# Does a denser aluminium film brake slow protons more strongly?

Dear Marta,

Suppose you send slow protons through a thin aluminium film of the kind used for wiring, and change one thing: the density of its conduction electrons. You may warm the film, compress it, or imagine a gas of half the density. Which way does the braking go, and by how much? The Pauli kernel of the uniform electron gas gives the answer, though a quick reading of it gives the wrong sign.

## The model and its conventions

I use Hartree atomic units, time dependence $e^{-i\omega t}$ and retarded responses. The film is replaced by a spin-unpolarised uniform gas at zero electronic temperature, with density $n=k_F^3/(3\pi^2)$. I treat the proton's charge to lowest order and set the exchange-correlation kernel to zero, which is the random-phase approximation.

Let $\chi_S$ be the density response of independent fermions and $\chi_B$ that of independent bosons with the same density, all at rest:

$$\chi_B(q,\omega)=\frac{nq^2}{\omega^2-q^4/4}.$$

An orbital-free calculation moves the density as if it were bosonic and adds a Pauli potential $\delta v_P=f_P\,\delta n$. Requiring the same $\delta n$ as for fermions gives

$$f_P=\frac1{\chi_B}-\frac1{\chi_S}.$$

## Three limits of the kernel

Lifting an electron from $\mathbf k$ to $\mathbf k+\mathbf q$ costs $E=qp+q^2/2$, where $p$ is the component of $\mathbf k$ along $\mathbf q$. Slicing the Fermi sphere perpendicular to $\mathbf q$ gives

$$\chi_S(q,\omega)=\int_{-k_F}^{k_F}\!dp\,\frac{k_F^2-p^2}{4\pi^2}\left[\frac1{\omega-E+i0}-\frac1{\omega+E+i0}\right].$$

**Static limit.** At $\omega=0$ the principal value of the integral is, with $u=q/(2k_F)$,

$$\chi_S(q,0)=-\frac{k_F}{\pi^2}\,g(u),\qquad g(u)=\frac12+\frac{1-u^2}{4u}\ln\left|\frac{1+u}{1-u}\right|.$$

For small $u$, $g=1-u^2/3+\dots$. Since $1/\chi_B(q,0)=-q^2/(4n)$ vanishes with $q$,

$$f_P(q\to0,0)=\frac{\pi^2}{k_F}.$$

**High-frequency limit.** At fixed $q$, expand the bracket in $E/\omega$. The first and third moments of $E$ over the Fermi sphere give

$$\chi_S=\frac{nq^2}{\omega^2}\left[1+\frac{\tfrac35k_F^2q^2+\tfrac14q^4}{\omega^2}+\dots\right].$$

Inverting this and subtracting it from $1/\chi_B$ removes both the $\omega^2$ term and the $q^4$ contribution. What remains is

$$f_P(q,\omega\to\infty)=\frac{3k_F^2}{5n}=\frac{9\pi^2}{5k_F}.$$

**Term linear in frequency.** The two poles lie at $p=\pm\omega/q-q/2$. When both are inside the Fermi sphere, the difference of their slice areas gives

$$\operatorname{Im}\chi_S=-\frac{\omega}{2\pi q},\qquad 0<\omega<qk_F-\frac{q^2}{2}.$$

The bosonic inverse response has no term linear in $\omega$. Hence, for $q<2k_F$,

$$f_P(q,\omega)=f_P(q,0)-i\omega\,\Gamma(q)+\dots,\qquad \Gamma(q)=\frac{1}{2\pi q\,\chi_S(q,0)^2}.$$

Inserting the small-$u$ form of $g$ gives the first two terms in $q$:

$$-i\omega\,\Gamma(q)=-i\omega\,\frac{\pi^3}{12}\left(\frac{6}{k_F^2q}+\frac{q}{k_F^4}\right)+\dots$$

Here $\omega$ goes to zero first, and $q$ is taken small afterwards. For $q>2k_F$ neither pole lies in the sphere at small $\omega$, so $\Gamma=0$.

This term is a potential driven by current. Continuity reads $-i\omega\,\delta n=-i\mathbf q\cdot\mathbf j$, so the potential is $-\Gamma(q)\,i\mathbf q\cdot\mathbf j$. It acts when charge is flowing together or apart.

## From the kernel to the drag

A proton moving with velocity $\mathbf v$ presents the electrons with the potential $-4\pi/q^2$ at frequency $\omega=\mathbf q\cdot\mathbf v$. The full response obeys

$$\frac1\chi=\frac1{\chi_B}-f_P-\frac{4\pi}{q^2}.$$

Expanding to first order in $\omega$ gives

$$\operatorname{Im}\chi(q,\omega)=-\omega\,\Gamma(q)\,\chi(q,0)^2.$$

The induced density pulls back on the proton. The energy lost per unit path is

$$S=-\int\frac{d^3q}{(2\pi)^3}\,\frac{\mathbf q\cdot\mathbf v}{v}\left(\frac{4\pi}{q^2}\right)^2\operatorname{Im}\chi(q,\mathbf q\cdot\mathbf v).$$

The angular average of $(\mathbf q\cdot\mathbf v)^2$ is $q^2v^2/3$, so to leading order in $v$

$$S=\gamma v,\qquad \gamma=\frac83\int_0^{2k_F}dq\,\Gamma(q)\,\chi(q,0)^2.$$

The drag coefficient $\gamma$ is proportional to the damping part of the Pauli kernel. If you delete that part, $\gamma$ vanishes. The high-frequency limit does not enter, because $\omega/q$ never exceeds $v$, and $v/k_F$ is the small parameter here.

Now write $\chi(q,0)=\chi_S(q,0)/\epsilon$, where $\epsilon=1-4\pi\chi_S(q,0)/q^2$ is the static dielectric function. The factor $\chi_S^2$ cancels against $\Gamma$. In the scaled variable $u$,

$$\gamma=\frac{4}{3\pi}\int_0^1\frac{du}{u\,\epsilon^2},\qquad \epsilon=1+\frac{g(u)}{\pi k_Fu^2}.$$

## Reasoning before calculating

Let the density rise. The static kernel falls as $1/k_F$, and the leading damping term falls as $1/k_F^2$. It is tempting to conclude that the drag falls too.

At a fixed small $q$ this is right. With the leading kernel terms, the integrand of $\gamma$ is proportional to $1/(q\epsilon^2)$ with $\epsilon=1+4k_F/(\pi q^2)$, and it falls as $k_F$ rises. But the range of integration, $0<q<2k_F$, grows at the same time. We have two opposing effects, and the kernel's own trend cannot decide between them.

The scaled integral can. Its limits are fixed, and $k_F$ appears only in $\epsilon$. Since $g(u)>0$ for $0<u<1$, a larger $k_F$ lowers $\epsilon$ at every $u$ and raises the integrand everywhere. **A denser gas therefore has a larger drag coefficient.**

The same formula bounds the size. Define the sensitivity

$$s=\frac{d\ln\gamma}{d\ln k_F}.$$

At fixed $u$, $\epsilon-1$ is proportional to $1/k_F$, so the logarithmic derivative of $\epsilon^{-2}$ is $2(1-1/\epsilon)$. Thus $s$ is the average

$$s=\frac{\displaystyle\int_0^1\frac{du}{u\epsilon^2}\,2\left(1-\frac1\epsilon\right)}{\displaystyle\int_0^1\frac{du}{u\epsilon^2}},\qquad 0<s<2.$$

A small fractional change of $k_F$ changes $\gamma$ in the same direction, by less than twice that fraction.

What you measure matters as well. For a proton on a straight path, $m_p\,dv/dt=-\gamma v$ gives $dv/dx=-\gamma/m_p$. A film of thickness $L$ therefore removes the velocity

$$\Delta v=\frac{\gamma L}{m_p},$$

provided the proton gets through. Let the film be free to change size equally in all directions while keeping its electrons. Then $L\propto1/k_F$ and $n\propto k_F^3$, which gives three sensitivities:

- Drag coefficient $\gamma$: sensitivity $s$, positive.
- Velocity lost in the whole film, $\gamma L/m_p$: sensitivity $s-1$, between $-1$ and $1$. The bounds leave its sign open.
- Drag per electron density, $\gamma/n$: sensitivity $s-3$, negative.

So before any integral is evaluated, we can predict the three cases:

1. **Warming.** The film expands and $k_F$ falls. The drag coefficient falls, while $\gamma/n$ rises.
2. **Compression.** $k_F$ rises, and both signs reverse.
3. **Half the density.** $k_F$ falls by the factor $2^{-1/3}$. Integrating the bound on $s$ shows that $\gamma$ falls, but stays above $2^{-2/3}$ of its old value.

## The calculation

For the model gas I take an assumed density parameter $r_s=2.1$, the radius in bohr of a sphere holding one electron. Then $k_F=(9\pi/4)^{1/3}/r_s=0.914$ in atomic units. The absolute drag and its sensitivity belong to this model gas. The size changes of the film use measured data for aluminium.

The scaled integral gives

$$\gamma=0.152\ \text{atomic units},\qquad s=0.776.$$

The sensitivity is below 1, which settles the open sign: **when the film expands, the velocity lost in crossing it increases slightly**, although the drag at each point decreases. The longer path outweighs the weaker drag.

To put this on a laboratory scale, take a proton entering at $v=0.2$ atomic units, or 438 km/s. Its kinetic energy is 0.999 keV, and $v/k_F=0.219$. The model gives an initial energy loss of 15.7 eV/nm. A film of 10 nm removes 34.3 km/s from its velocity.

**Warming by 100 K from 293 K.** The compiled linear expansion coefficient is 23.1 ppm/K at 293 K (Kaye and Laby Online). I hold it constant over the interval and let temperature act through the film's size alone. Every length grows by the factor $1+\alpha\Delta T$, so

$$k_F'=\frac{k_F}{1+\alpha\,\Delta T}.$$

This changes $k_F$ by −0.230%. Multiplying by $s$ predicts a change of −0.179% in $\gamma$. Evaluating the integral again at the new $k_F$ gives −0.179%.

The kernel itself moves the other way. Its static limit grows by 0.231%, and its leading damping term at fixed $q$ grows by 0.463%. This is the trap mentioned at the start: a stronger damping kernel accompanies a weaker drag.

**Hydrostatic compression by 1 GPa.** In a cubic crystal, equal strains $-e$ along the three axes require a pressure $P=(C_{11}+2C_{12})e$. The compiled room-temperature values are $C_{11}=106.75$ GPa and $C_{12}=60.41$ GPa (Blaschke). With linear elasticity,

$$k_F'=\frac{k_F}{1-P/(C_{11}+2C_{12})}.$$

The wave number changes by 0.441%. The sensitivity predicts 0.342% for $\gamma$, and the new integral gives 0.342%.

**A model gas of half the density.** This change is too large for a product of $s$ and a small strain. If $s$ were constant, $\gamma$ would be multiplied by $2^{-s/3}=0.836$. The integral gives the factor 0.830, above the lower bound $2^{-2/3}=0.630$. For the last two columns below, I let the imagined film expand equally in all directions at fixed electron number.

| Change | $k_F$ (%) | $\gamma$ (%) | velocity lost in film (%) | $\gamma/n$ (%) |
|---|---:|---:|---:|---:|
| Warming by 100 K | −0.230 | −0.179 | 0.0516 | 0.514 |
| Compression by 1 GPa | 0.441 | 0.342 | −0.0989 | −0.975 |
| Half the density | −20.6 | −17.0 | 4.52 | 65.9 |

The signs agree with the reasoning in all three rows. The velocity column has the opposite sign to the drag column throughout.

As the density rises, the drag coefficient climbs, while the velocity lost in the whole film falls more gently. Both are plotted relative to their values in the model gas with $r_s=2.1$, for a film that changes size equally in all directions and keeps its electrons.

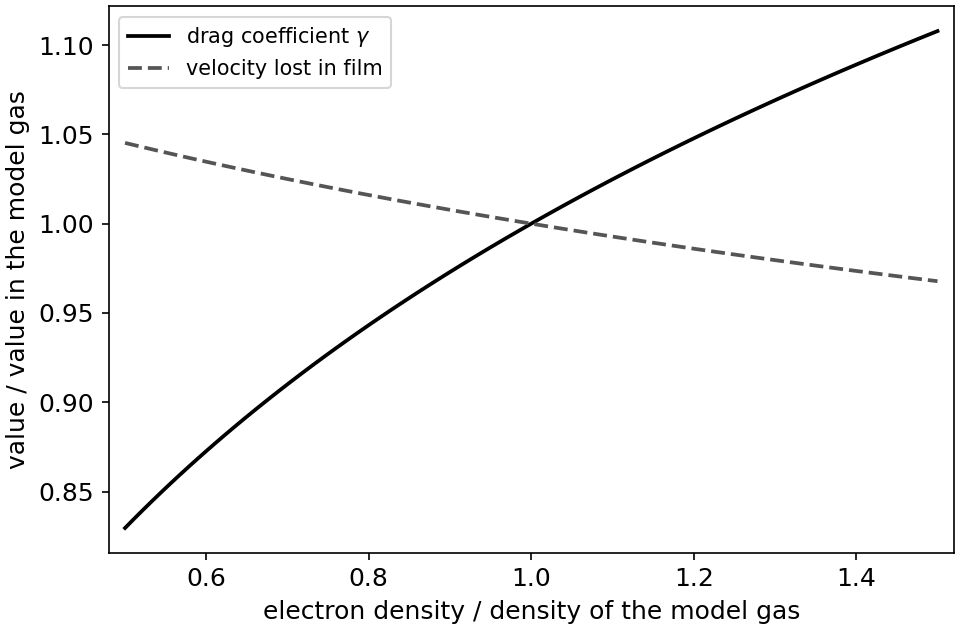

## What the leading kernel terms alone predict

You can check the trend without a numerical integral. Keep the leading static term $\pi^2/k_F$ and the leading damping term $\pi^3/(2k_F^2q)$ up to $q=2k_F$, and drop $1/\chi_B(q,0)$, which is of order $q^2$. This amounts to setting $g=1$. With $X=\pi k_F$,

$$\gamma_0=\frac{2}{3\pi}\left[\ln(1+X)-\frac{X}{1+X}\right],$$

$$s_0=\frac{X^2}{(1+X)^2\left[\ln(1+X)-X/(1+X)\right]}.$$

For the same model gas, $\gamma_0=0.130$ and $s_0=0.899$, compared with $\gamma=0.152$ and $s=0.776$ from the full static response. Both sensitivities lie between 0 and 1, so the leading terms reproduce the sign of the drag change and that of the film's velocity loss under small changes.

The difference comes from larger $q$. The second damping term relative to the first is $q^2/(6k_F^2)$: one sixth at $q=k_F$, and two thirds at $q=2k_F$. The drag integral extends to that upper end, so the small-$q$ kernel gives the direction of the response here, while its size calls for the full $g(u)$.

For your film, then, the answer depends on the quantity you record. Warming lowers the energy lost per nanometre at a given velocity, but raises the total velocity lost across the expanded film. Compression does the reverse.

Yours,
Jonas